Folded Šolc filter: transmission in closed form, for an interleaver stage

Premises and conventions

I send a monochromatic plane wave at normal incidence through N equal birefringent plates standing between two ideal polarisers. Reflection and absorption are left out. The input polariser passes x and the output polariser passes y, so they are crossed. Each plate has two orthogonal linear eigenpolarisations, slow and fast, with indices n_s > n_f, and its thickness is d. I write Δn = n_s − n_f, and the retardance is

Γ = 2π Δn d/λ,

where λ is the vacuum wavelength. The azimuth of a plate is the angle from x to its slow axis, counted positive towards y. In the folded arrangement plate k has azimuth (−1)^(k−1) ρ, so the sequence is +ρ, −ρ, +ρ, and so on. I take 0 < ρ < π/4. Fields vary as exp(−iωt), Jones vectors are columns (E_x, E_y), and a phase factor common to both components is dropped. T is the intensity behind the output polariser divided by the intensity behind the input polariser.

Shorthand:

p = cos(Γ/2), s = sin(Γ/2), C = cos 2ρ, S = sin 2ρ.

Matrices are written row by row, with a semicolon between rows.

Step 1. One plate

In its own axes, slow axis first, a plate is diag(e^{iΓ/2}, e^{−iΓ/2}) = p·1 + i s Z, with Z = diag(1, −1). Turning it to azimuth ρ means forming R(ρ)(…)R(−ρ) with R(ρ) = [cos ρ, −sin ρ; sin ρ, cos ρ]. The unit matrix is unchanged, and R(ρ) Z R(−ρ) = [C, S; S, −C] by the double-angle formulas. Hence

W(ρ) = [p + i s C, i s S; i s S, p − i s C].

Changing the sign of ρ changes the sign of S and leaves C alone. Conjugation with Z changes the sign of the off-diagonal elements and leaves the diagonal alone. The two operations therefore agree:

W(−ρ) = Z W(ρ) Z.

Step 2. The folded stack as a power of one matrix

I write W for W(ρ). Since Z² = 1, plate k is W_k = Z^(k−1) W Z^(k−1). Light meets plate 1 first, so the stack is

M = W_N … W_2 W_1.

Between neighbouring factors W stands Z^(k) Z^(k−1), which is a single Z because the exponents add to an odd number. The product becomes

M = Z^(N−1) W Z W Z … Z W = Z^N (Z W)^N.

The last form uses Z^(N−1) = Z^N Z. This covers even and odd N together, so I need no separate treatment of a leftover plate.

The determinant of W is 1 and that of Z is −1, so ZW has determinant −1. To get a unimodular matrix I set

Q = −i Z W, so that Z W = i Q.

The factor −i multiplies the determinant of a 2×2 matrix by (−i)² = −1, and det Q = 1. Multiplying out,

Q = [s C − i p, s S; −s S, s C + i p].

As a check, det Q = s²C² + p² + s²S² = s² + p² = 1. The stack is

M = i^N Z^N Q^N.

Step 3. The Chebyshev identity

The trace of Q is 2 s C. It is real, and |s C| ≤ C < 1, so a real angle χ with 0 < χ < π is defined by

cos χ = C s = cos 2ρ sin(Γ/2).

The Cayley–Hamilton theorem for a 2×2 matrix with determinant 1 gives

Q² = 2 cos χ Q − 1.

I define a_k = sin(kχ)/sin χ and claim

Q^N = a_N Q − a_(N−1) 1.

For N = 1 this holds, because a_1 = 1 and a_0 = 0. If it holds for N, multiplication by Q gives

Q^(N+1) = a_N (2 cos χ Q − 1) − a_(N−1) Q = (2 cos χ a_N − a_(N−1)) Q − a_N 1.

The sum formula 2 cos χ sin Nχ = sin (N+1)χ + sin (N−1)χ turns the bracket into a_(N+1). The claim then holds for N + 1, and by induction for every positive integer N.

Step 4. Transmission

The incoming Jones vector is (1, 0), and the output polariser selects the y component, so T = |M_21|². The prefactor i^N has modulus 1, and Z^N can change no more than the sign of the lower row. Neither affects T. The unit matrix has no off-diagonal element, which leaves

T = |a_N Q_21|² = s² S² sin²(Nχ)/sin² χ.

From cos χ = C s I have s S = (S/C) cos χ = tan 2ρ cos χ, and therefore

T = [tan 2ρ cos χ sin(Nχ)/sin χ]², with cos χ = cos 2ρ sin(Γ/2).

This is the closed form I wanted. For N = 1 it reduces to sin² 2ρ sin²(Γ/2), the transmission of a single plate between crossed polarisers.

Step 5. Where the filter opens

At Γ = (2m+1)π, with m = 0, 1, 2, …, I have s = (−1)^m. Then cos χ = ±C, so χ is 2ρ or π − 2ρ. In both cases cos² χ = C², sin² χ = S² and sin² Nχ = sin² 2Nρ, and the closed form gives

T = sin²(2Nρ).

The smallest positive ρ that makes this equal to 1 is

ρ = π/(4N).

I use this value from here on, with N ≥ 2 so that ρ < π/4 holds. At Γ = 2πm, s vanishes and T = 0.

Step 6. Shape of one passband

Let Γ = (2m+1)π + δ. Then sin(Γ/2) = (−1)^m cos(δ/2). Replacing χ by π − χ leaves T unchanged, so the sign can be dropped:

cos χ = cos α cos(δ/2), α = 2ρ = π/(2N).

T is even in δ and has period 2π in δ, so the interval 0 ≤ δ ≤ π is enough. On it χ rises from α to π/2, and

T = [tan α cot χ sin Nχ]².

From χ = α to χ = 2α = π/N, sin Nχ falls from 1 to 0. Over the same range cot χ decreases and is not negative. T therefore falls strictly from 1 to 0 and crosses 1/2 once.

For larger χ, up to π/2, I use |sin Nχ| ≤ 1 and cot χ ≤ cot 2α:

|tan α cot χ sin Nχ| ≤ tan α cot 2α = (1 − tan² α)/2 ≤ 1/2.

Thus T ≤ 1/4 there, and the half level is not reached again. Each period contains one band above half height, running from δ = −δ_h to δ = +δ_h. Its full width at half maximum (FWHM) in retardance is 2δ_h.

Step 7. Width for many plates

I keep v = Nδ/2 fixed and let N grow. From the expression for cos χ,

sin² χ = 1 − cos² α cos²(v/N) = sin² α + cos² α sin²(v/N).

With α = π/(2N), multiplication by N² gives the limit

N² sin² χ → π²/4 + v² ≡ u².

Hence χ → 0 and Nχ → u. Also N tan α → π/2 and cos χ → 1, so

T → (π/2)² sin² u/u².

Half height requires

sin u/u = √2/π, π/2 < u < π.

Both sin u and 1/u decrease on this interval, so there is one root, u_h = 2.0103. The corresponding v is v_h = √(u_h² − π²/4) = 1.2546.

The half-height point at finite N converges to this one. Slightly below v_h the limiting curve lies above 1/2, and slightly above v_h it lies below. For large enough N the finite-N curve does the same at those two points, and by Step 6 its single crossing lies between them. So Nδ_h/2 → v_h.

To convert to wavelength I take Δn as independent of λ across the passband. The peak wavelength λ₀ satisfies 2πΔn d/λ₀ = (2m+1)π. With q = δ_h/[(2m+1)π], the half-height wavelengths are λ₀/(1 − q) and λ₀/(1 + q), and their distance is

Δλ = 2qλ₀/(1 − q²).

As N grows, q → 0 and 2q(2m+1)N → 4v_h/π. The leading form for large N is

Δλ ≈ κ λ₀/[(2m+1)N], κ = 4v_h/π = 1.597.

To two figures the coefficient is 1.6.

Step 8. Illustration: a one-in-four interleaver stage at 1550 nm

I let the plates stand for YVO4 crystals cut to have linear eigenpolarisations at normal incidence. For their birefringence I use an assumed model value, Δn = 0.2, constant over the band. The results below belong to this model.

The channels are nominally 100 GHz apart. I want to pass every fourth one, so the transmission should repeat every 400 GHz. I choose N = 4 plates, which gives ρ = π/16 = 11.25 degrees.

With constant Δn, Γ is proportional to the frequency ν = c/λ, where c is the vacuum speed of light. One period of T is 2π in Γ, or c/(Δn d) in frequency. A peak at λ₀ requires Δn d = (m + 1/2)λ₀, so the period is ν₀/(m + 1/2), with ν₀ = c/λ₀ = 193.414 THz. The ratio of ν₀ to the wanted period is 483.54. The nearest half-odd number is m + 1/2 with m = 483. This fixes

d = (m + 1/2)λ₀/Δn = 3.74713 mm,

and the period becomes 400.03 GHz. I place the channels at quarter periods, 100.01 GHz apart.

For the width I solve T = 1/2 with the closed form at N = 4, where α = π/8. The root is δ_h = 0.6154 rad. The passband is then

2qν₀ = 78.4 GHz wide in frequency,
Δλ = 0.628 nm wide in wavelength.

The large-N formula gives 0.640 nm, which is 1.9 percent more.

Now the rejected channels. The two nearest neighbours lie at δ = ±π/2, where s² = 1/2 and cos² χ = C²/2. For N = 4, sin 4χ/sin χ = 4 cos χ cos 2χ, and here cos 2χ = C² − 1 = −S². The first form of T in Step 4 gives

T = (S²/2) · 16 · (C²/2) · S⁴ = 4 cos²(π/8) sin⁶(π/8) = 0.0107.

That is −19.7 dB relative to the passed channel. The channel half a period away has δ = π, where s = 0 and T = 0. The next one is a nearest neighbour of the following passband and has the same T as above.

The blocked light is available at a second port. M is a product of unitary matrices, so its first column has unit length and |M_11|² = 1 − T. If an ideal polarising beam splitter replaces the output polariser, the y port carries one channel in four with T = 1. The x port receives the fraction 1 − T of each channel: none of the selected one, 0.9893 of each nearest neighbour, and all of the channel half a period away.

How does the stage divide the channels between its two ports? The fraction of the light at each port is plotted against the frequency offset from ν₀, with N = 4, ρ = π/16, Δn = 0.2 and d = 3.747 mm held fixed and the channels marked by points. Every fourth channel sits on a peak of the y port and a zero of the x port, while the three channels between go almost entirely to the x port.

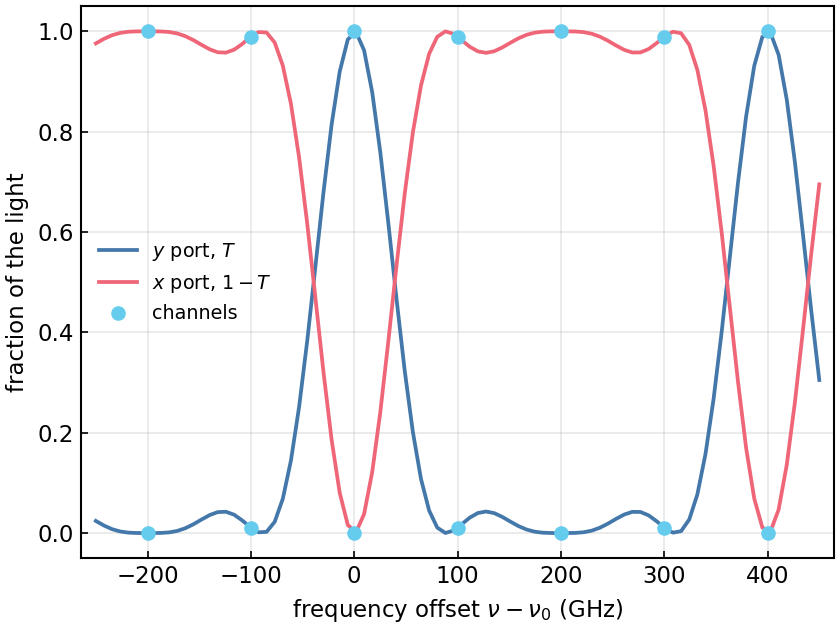

